\paragraph{Conventions.} An electron of mass $m$ moves without spin and relativity in the field of a fixed point charge $Ze$, so that $H=-\tfrac{1}{2}\hbar^2\nabla^2/m-Ze^2/(4\pi\varepsilon_0 r)$. With $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ and $E_h=\hbar^2/(ma_0^2)$, the resolvent is $G(E)=(E-H)^{-1}$. For $E<0$ put $\kappa=\sqrt{-2mE}/\hbar$, $\nu=Z/(\kappa a_0)$, $R=|\mathbf r-\mathbf r'|$, $s=r+r'$, $x=\kappa(s+R)$ and $y=\kappa(s-R)$. The line under comment is Hostler's formula, for $\nu\neq1,2,3,\dots$:
\begin{equation}
G(\mathbf r,\mathbf r';E)=-\frac{m}{2\pi\hbar^2}\,\frac{\Gamma(1-\nu)}{R}\left(\frac{\partial}{\partial y}-\frac{\partial}{\partial x}\right)W_{\nu,1/2}(x)\,M_{\nu,1/2}(y).
\label{hostler}
\end{equation}
Both Whittaker functions solve $w''(z)=(1/4-\nu/z)\,w(z)$. The function $M_{\nu,1/2}(z)=z\,e^{-z/2}\,{}_1F_1(1-\nu;2;z)$ starts as $z$ at the origin, and $W_{\nu,1/2}(z)$ decays as $z^\nu e^{-z/2}$. The index $1/2$ is dropped below. With $\Phi=\Gamma(1-\nu)W_\nu(x)M_\nu(y)$ and $\partial_R=\kappa(\partial_x-\partial_y)$ at fixed $s$, the formula reads
\begin{equation}
G=\frac{m}{2\pi\hbar^2\kappa}\,\frac{1}{R}\,\frac{\partial\Phi}{\partial R}.
\label{short}
\end{equation}

\section*{Comment 1. On ``$G$ depends on $r+r'$ and $R$''}
\paragraph{Problem 1.} Three lengths $r,r',R$ fix the triangle of the two points and the nucleus, yet two combinations appear in (\ref{hostler}). Show that $f=\Phi_R/R$ satisfies $(E-H)f=0$ for $r\neq0$, $R\neq0$.

\paragraph{Solution.} Since $2mZe^2/(4\pi\varepsilon_0\hbar^2)=2\kappa\nu$, the equation to prove is $\nabla^2f+(2\kappa\nu/r-\kappa^2)f=0$. At fixed $\mathbf r'$ the gradients of $r$ and $R$ are unit vectors with scalar product $(r^2+R^2-r'^2)/(2rR)$. Because $r^2-r'^2=s(2r-s)$, this product is
\begin{equation}
\frac{r^2+R^2-r'^2}{2rR}=\frac{s}{R}+\frac{R^2-s^2}{2rR}.
\end{equation}
For a function $f(s,R)$ the left side of the equation therefore splits into $A+B/r$, with
\begin{equation}
A=f_{ss}+f_{RR}+\frac2R f_R+2f_{sR}\,\frac{s}{R}-\kappa^2f,
\end{equation}
\begin{equation}
B=2f_s+\frac{R^2-s^2}{R}f_{sR}+2\kappa\nu f .
\end{equation}
It suffices that $A$ and $B$ both vanish. The Whittaker equation gives $\Phi_{xx}=(1/4-\nu/x)\Phi$ and $\Phi_{yy}=(1/4-\nu/y)\Phi$. Their difference and sum, with $xy=\kappa^2(s^2-R^2)$, are
\begin{equation}
(s^2-R^2)\,\Phi_{sR}=2\kappa\nu R\,\Phi,
\label{one}
\end{equation}
\begin{equation}
\Phi_{ss}+\Phi_{RR}+2\Phi_{sR}\,\frac{s}{R}=\kappa^2\Phi .
\label{two}
\end{equation}
Insert $f=\Phi_R/R$. With $f_{RR}+2f_R/R=(Rf)_{RR}/R$ in $A$ and the product rule in $B$, both expressions become derivatives:
\begin{equation}
A=\frac1R\,\partial_R\!\left[\Phi_{ss}+\Phi_{RR}+2\Phi_{sR}\,\frac{s}{R}-\kappa^2\Phi\right],
\end{equation}
\begin{equation}
B=\frac1R\,\partial_R\!\left[\frac{R^2-s^2}{R}\Phi_{sR}+2\kappa\nu\Phi\right].
\end{equation}
The brackets vanish by (\ref{two}) and (\ref{one}). The points with $s=R$ follow by continuity, since $M_\nu$ is analytic at zero. 

\section*{Comment 2. On the factor $\Gamma(1-\nu)$}
\paragraph{Problem 2.} Show that (\ref{hostler}) has a source of unit strength, that it is the resolvent kernel, and that $\nu\to0$ gives the Yukawa form.

\paragraph{Solution.} Take $r'\neq0$. At $R=0$ the arguments coincide, and the derivative in (\ref{hostler}) becomes the Wronskian $W_\nu M_\nu'-W_\nu'M_\nu$. It is constant, because the Whittaker equation has no first derivative, so it may be evaluated at $z\to0$. For $\nu<1$,
\begin{equation}
W_\nu(z)=\frac{e^{-z/2}}{\Gamma(1-\nu)}\int_0^\infty\left(1+\frac z\tau\right)^{\nu}e^{-\tau}\,d\tau ,
\end{equation}
which gives $W_\nu(0)=1/\Gamma(1-\nu)$. Both sides of this value are entire in $\nu$, so it holds for every $\nu$. As $W_\nu$ is bounded near zero, its differential equation lets $W_\nu'$ grow at most as $\ln z$, and $M_\nu W_\nu'\to0$. Hence
\begin{equation}
\Gamma(1-\nu)\,(W_\nu M_\nu'-W_\nu'M_\nu)=1 .
\label{wron}
\end{equation}
Near $R=0$ the kernel is $-m/(2\pi\hbar^2R)$ plus a function with bounded gradient. From $\nabla^2(1/R)=-4\pi\delta(\mathbf r-\mathbf r')$ follows $(E-H)G=\delta(\mathbf r-\mathbf r')$. At $r=0$ the gradient is bounded too, so no second source sits on the nucleus.

The triangle inequality gives $x\geq2\kappa r$ and $0\leq y\leq2\kappa r'$, so the kernel decays exponentially in $r$. Its difference from the resolvent kernel is then a square-integrable solution of $H\psi=E\psi$. For $\nu\neq1,2,\dots$ the energy is no eigenvalue, and the difference is zero.

For $\nu\to0$ at fixed $\kappa$ the functions are $W_0=e^{-x/2}$ and $M_0=2\sinh(y/2)$. The derivative gives $e^{-x/2}[\cosh(y/2)+\sinh(y/2)]=e^{-\kappa R}$, and
\begin{equation}
G\to-\frac{m}{2\pi\hbar^2}\,\frac{e^{-\kappa R}}{R}.
\end{equation}

\section*{Comment 3. On ``the residues have trace $n^2$''}
\paragraph{Problem 3.} In which variable is the residue taken? Derive its trace from (\ref{hostler}).

\paragraph{Solution.} The variable is $E$. Near $\nu=n$ the gamma function behaves as $(-1)^{n-1}/[(n-1)!\,(n-\nu)]$. There $M_n(z)=z\,e^{-z/2}L^{1}_{n-1}(z)/n$, and comparison of the highest powers gives $W_n=(-1)^{n-1}n!\,M_n$. Thus $\Phi\simeq n\,M_n(x)M_n(y)/(n-\nu)$. From $E=-Z^2E_h/(2\nu^2)$ follows $E-E_n\simeq(2|E_n|/n)(\nu-n)$. With $|E_n|=\tfrac{1}{2}\hbar^2\kappa^2/m$ the residue in $E$ is
\begin{equation}
P_n(\mathbf r,\mathbf r')=\frac{\kappa^2}{2\pi R}\left(\frac{\partial}{\partial y}-\frac{\partial}{\partial x}\right)M_n(x)M_n(y),\qquad \kappa=\frac{Z}{na_0}.
\end{equation}
A residue in $\nu$ would carry the further factor $n/(2|E_n|)$. Expansion to first order in $R$ gives the diagonal, with $z=2\kappa r$:
\begin{equation}
P_n(\mathbf r,\mathbf r)=\frac{\kappa^3}{\pi}\left[M_n'(z)^2-M_n(z)M_n''(z)\right].
\end{equation}
Let $w=M_n^2$ and $U=1/4-n/z$. The bracket equals $w''/2-2Uw$, and two integrations by parts yield
\begin{equation}
\mathrm{tr}\,P_n=\frac12\int_0^\infty w\left(1+2nz-\frac{z^2}{2}\right)dz .
\label{trace}
\end{equation}
The moments follow from $w'''=4Uw'+2U'w$. Multiplication by $p(z)$ with $p(0)=0$ and integration by parts give
\begin{equation}
\int_0^\infty p'''w\,dz=\int_0^\infty(4p'U+2pU')\,w\,dz .
\end{equation}
The norm of the Laguerre polynomials fixes $\int w\,dz/z=1/n$. The choices $p=z,z^2,z^3$ then give $\tfrac12\int w\,dz=1$, $\int zw\,dz=6n$ and $\int z^2w\,dz=20n^2+4$. Insertion into (\ref{trace}) leaves $1+6n^2-5n^2-1=n^2$, the number of orbital states of the level.

\section*{Comment 4. On the s wave inside the formula}
\paragraph{Problem 4.} Let $\Phi_0(r,r')=\Gamma(1-\nu)W_\nu(2\kappa r_>)M_\nu(2\kappa r_<)$, which is $\Phi$ at $R=|r-r'|$. Here and in Comment 5, $\nu$ and $\kappa$ are independent parameters: the charge varies at fixed energy. For $\nu<1$ and $\alpha,\beta>0$ show that
\begin{equation}
\Lambda(\alpha,\beta)=\int_0^\infty\!\!\int_0^\infty e^{-\alpha r-\beta r'}\Phi_0\,dr\,dr'=4\kappa^2\int_0^1\frac{\rho^{-\nu}}{D^2}\,d\rho,
\label{lam}
\end{equation}
\begin{equation}
D=(\kappa+\alpha)(\kappa+\beta)-\rho(\kappa-\alpha)(\kappa-\beta).
\end{equation}

\paragraph{Solution.} By (\ref{wron}) the slope of $\Phi_0$ jumps by $-2\kappa$ at $r=r'$. Hence $\Psi(r)=\int_0^\infty e^{-\beta r'}\Phi_0\,dr'$ obeys
\begin{equation}
\Psi''+\left(\frac{2\kappa\nu}{r}-\kappa^2\right)\Psi=-2\kappa e^{-\beta r},\qquad \Psi(0)=0,
\label{psi}
\end{equation}
and decays. For $\nu<1$ the homogeneous equation has no nonzero solution that vanishes at the origin and decays, so one such $\Psi$ exists. Try
\begin{equation}
\Psi=4\kappa^2\int_0^1\frac{\rho^{-\nu}}{a^2}\,r\,e^{-\lambda r}d\rho,\qquad a=(\kappa+\beta)+\rho(\kappa-\beta),
\end{equation}
with $\lambda=\kappa[(\kappa+\beta)-\rho(\kappa-\beta)]/a$, which runs monotonically from $\kappa$ to $\beta$. Two relations hold: $\lambda^2-\kappa^2=2\kappa\rho\,d\lambda/d\rho$ and $\lambda=\kappa(1-2\rho a'/a)$, where $a'=\kappa-\beta$. With them the operator in (\ref{psi}) turns the integrand into a total derivative:
\begin{equation}
\frac{d}{d\rho}\left[-\frac{8\kappa^3\rho^{1-\nu}}{a^2}e^{-\lambda r}\right].
\end{equation}
The lower limit contributes nothing for $\nu<1$. At $\rho=1$, $a=2\kappa$ and $\lambda=\beta$, which gives $-2\kappa e^{-\beta r}$. The Laplace transform of $r\,e^{-\lambda r}$ is $1/(\alpha+\lambda)^2$, and $a(\alpha+\lambda)=D$ completes (\ref{lam}).

\section*{Comment 5. On using the closed form in a dipole integral}
\paragraph{Problem 5.} With $\hat{\mathbf r}=\mathbf r/r$, reduce the six-dimensional integral
\begin{equation}
Q(\alpha,\beta)=\int\!\!\int e^{-\alpha r-\beta r'}\,\hat{\mathbf r}\cdot\hat{\mathbf r}'\,G(\mathbf r,\mathbf r';E)\,d^3r\,d^3r'
\end{equation}
to a single one.

\paragraph{Solution.} After the trivial angles, the volume element is $8\pi^2rr'R\,dr\,dr'dR$ with $|r-r'|\leq R\leq r+r'$, and its factor $R$ cancels the $1/R$ of (\ref{short}). Since $\hat{\mathbf r}\cdot\hat{\mathbf r}'=(r^2+r'^2-R^2)/(2rr')$, the inner integral is $\int(r^2+r'^2-R^2)\Phi_R\,dR$. Integrate by parts. At the upper limit $y=0$ and $\Phi=0$; at the lower one the weight is $2rr'$ and $\Phi=\Phi_0$. Therefore
\begin{equation}
Q=-\frac{4\pi m}{\hbar^2\kappa}\int_0^\infty\!\!\int_0^\infty e^{-\alpha r-\beta r'}\left[rr'\Phi_0-\int R\,\Phi\,dR\right]dr\,dr'.
\end{equation}
The first term is $\partial_\alpha\partial_\beta\Lambda$. For the second, set $t=r-r'$, $\sigma=(\alpha+\beta)/2$ and $\delta=(\alpha-\beta)/2$. The integral over $t$ from $-R$ to $R$ gives
\begin{equation}
\int_0^\infty ds\int_0^s dR\;e^{-\sigma s}\,\frac{\sinh\delta R}{\delta}\,R\,\Phi .
\end{equation}
In the same variables $\Lambda=\int ds\int dR\,e^{-\sigma s}\cosh(\delta R)\,\Phi$, so the second term is $\delta^{-1}\partial_\delta\Lambda$ with $\partial_\delta=\partial_\alpha-\partial_\beta$. The s wave thus generates the p wave. Applied to $D^{-2}$, the two terms combine to
\begin{equation}
\left[\partial_\alpha\partial_\beta-\frac{2(\partial_\alpha-\partial_\beta)}{\alpha-\beta}\right]\frac1{D^2}
=\frac{6\,[D_\alpha D_\beta-(1-\rho)D]}{D^4}=\frac{24\kappa^2\rho}{D^4},
\end{equation}
and the result is
\begin{equation}
Q=-\frac{2^7\cdot3\,\pi m\kappa^3}{\hbar^2}\int_0^1\frac{\rho^{1-\nu}}{D^4}\,d\rho .
\label{q}
\end{equation}
This integral converges for $\nu<2$. On the left, the pole at $\nu=1$ has a residue proportional to $e^{-\kappa(r+r')}$, which the angular factor integrates to zero. Both sides are analytic for $\nu<2$, so (\ref{q}) holds there.

\section*{Comment 6. On the two-photon amplitude between s states}
\paragraph{Problem 6.} Light polarised along $z$ drives the transition from the ground state $\psi_1$ to the s state $\psi_2$ of the second level in H and Li$^{2+}$ with two equal photons, $2\hbar\omega=E_2-E_1$. Find
\begin{equation}
T=\langle\psi_2|\,z\,G(E_1+\hbar\omega)\,z\,|\psi_1\rangle
\end{equation}
and the two-photon Rabi frequency for a field amplitude of 10⁶ V/m. Take the dipole interaction $eFz\cos\omega t$ and keep the resonant term of second order in $F$.

\paragraph{Solution.} The intermediate energy is $(E_1+E_2)/2=-5Z^2E_h/16$. Hence $\nu=\sqrt{8/5}=$ 1.2649 for both species, within the range of (\ref{q}). With $\beta=Z/a_0$ and $\alpha=Z/(2a_0)$ the states are
\begin{equation}
\psi_1=\sqrt{\beta^3/\pi}\;e^{-\beta r},\qquad \psi_2=\sqrt{\alpha^3/\pi}\,(1-\alpha r)\,e^{-\alpha r}.
\end{equation}
Isotropy replaces $zz'$ by $\mathbf r\cdot\mathbf r'/3$, and the powers of $r$ and $r'$ come from derivatives at fixed $\kappa$ and $\nu$:
\begin{equation}
T=\frac{(\alpha\beta)^{3/2}}{3\pi}\left(\partial_\alpha+\alpha\,\partial_\alpha^2\right)\partial_\beta\,Q .
\end{equation}
Write $D_\alpha=(\kappa+\beta)+\rho(\kappa-\beta)$, $D_\beta=(\kappa+\alpha)+\rho(\kappa-\alpha)$ and $q=1-\rho$. Then
\begin{equation}
T=\frac{m}{\hbar^2}\,2^9\kappa^3(\alpha\beta)^{3/2}\int_0^1\!\rho^{1-\nu}\left[\frac{q}{D^5}-\frac{5D_\alpha(D_\beta+2\alpha q)}{D^6}+\frac{30\,\alpha D_\alpha^2D_\beta}{D^7}\right]d\rho .
\end{equation}
All three inverse lengths $\alpha,\beta,\kappa$ are proportional to $Z$, so
\begin{equation}
T=\frac{\tau}{Z^4}\,\frac{a_0^2}{E_h},
\end{equation}
with $\tau=$ 7.85366. An independent evaluation inverts $E-H$ for $l=1$ in the ten reduced radial functions $r^{j+2}e^{-4Zr/(5a_0)}$, $j=0,\dots,9$. It gives 7.85366.

$\nu$ is varied in the figure through the energy $E=-Z^2E_h/(2\nu^2)$ of the resolvent, with $Z$ and the states $\psi_1$, $\psi_2$ held fixed. The scaled matrix element $Z^4\langle\psi_2|z\,G(E)\,z|\psi_1\rangle$ passes smoothly through $\nu=1$, where the s-wave pole has dropped out, and rises steeply towards the pole at $\nu=2$. Two equal photons select the marked value $\nu=\sqrt{8/5}$, where the curve gives $\tau$.

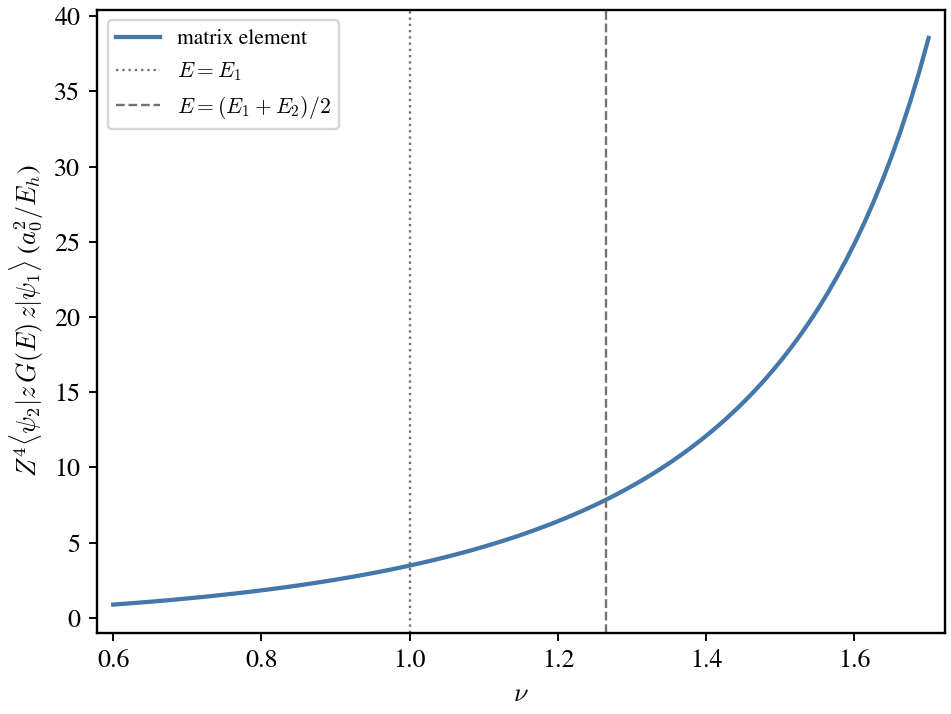

For the Rabi frequency, the field component $eFz\,e^{-i\omega t}/2$ acts twice. The intermediate states carry the denominators $E_1+\hbar\omega-E_k$, and their sum is the resolvent. The resonant coupling is $(eF/2)^2T=\hbar\Omega/2$, that is,
\begin{equation}
\Omega=\frac{e^2F^2}{2\hbar}\,T .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
 & H ($Z=1$) & Li$^{2+}$ ($Z=3$)\\
$\hbar\omega$ (eV) & 5.102 & 45.92\\
wavelength (nm) & 243.0 & 27.00\\
$T$ ($a_0^2/E_h$) & 7.854 & 0.09696\\
$\Omega$ (s$^{-1}$) & 6.14 × 10⁵ & 7580
\end{tabular}
\end{center}
At equal field amplitude the Rabi frequency of Li$^{2+}$ is smaller by the factor $3^4$: the squared length contributes $3^2$ and the energy denominator another $3^2$.